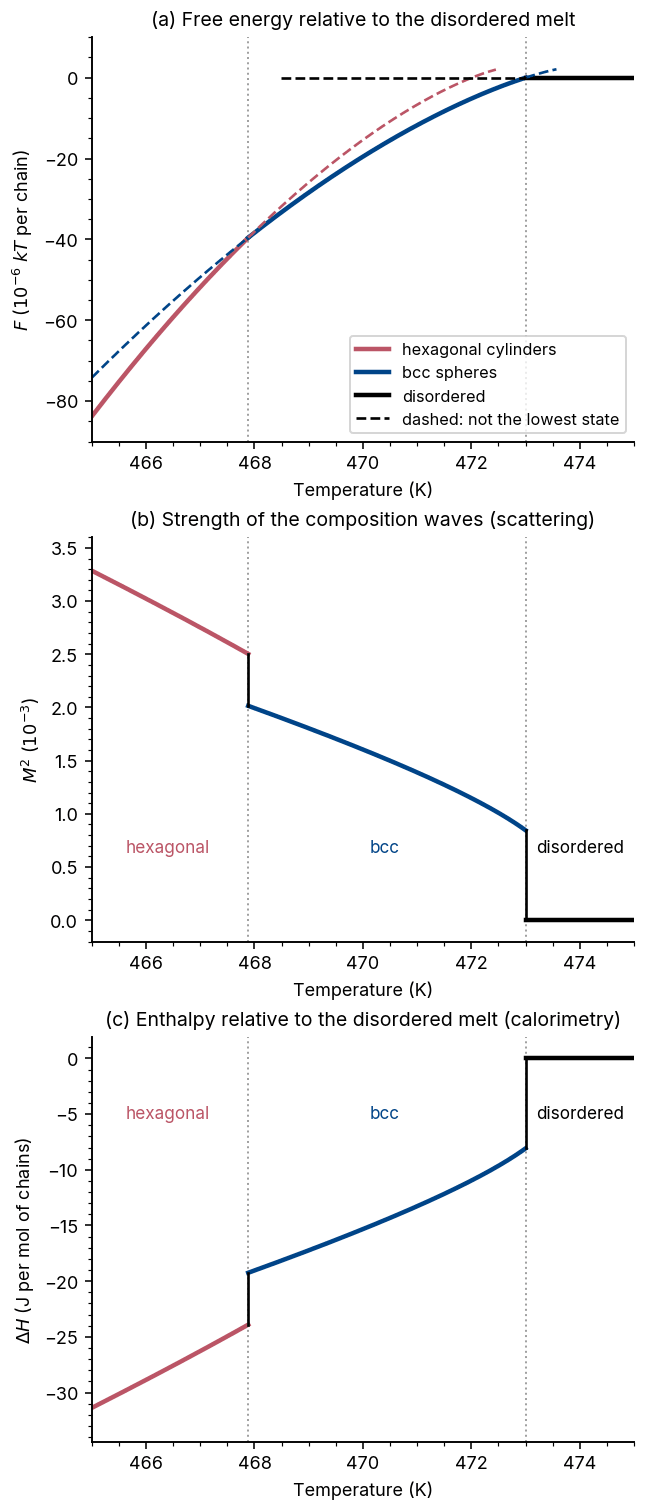

**Scattering and latent heat.** In a diblock copolymer melt, the strength of the composition waves fixes the enthalpy of ordering. The example is a mean-field Landau calculation for chains of $N\approx295$ segments with minority fraction 0.45. $M^2$ is the mean-square composition modulation, obtainable from absolute Bragg intensities. The free energy is stationary in the wave amplitude, so only the explicit temperature dependence of the interaction parameter, $\chi=\alpha+\beta/T$, contributes to the enthalpy relative to the disordered melt:

$$\Delta H=-R\beta N M^2,$$

where $R$ is the gas constant. The lattice enters only through $M^2$.

At the hexagonal–bcc transition, the step of about $0.5\times10^{-3}$ in (b) accompanies one of about 4.7 J mol⁻¹ in (c). Their ratio, $9.4\times10^{3}$ J mol⁻¹, divided by $RN$ gives $\beta\approx3.8$ K, close to the model's 3.9 K. The same ratio converts the bcc–disorder step in (b) into the latent heat in (c), although the symmetry change is different. Calorimetry and scattering together thus isolate $\beta$; the temperature-independent part $\alpha$ helps set where the steps occur, but not their ratio.

For chains this short, fluctuations greatly alter the calculated transition temperatures and step sizes, which hold only in the limit of very long chains.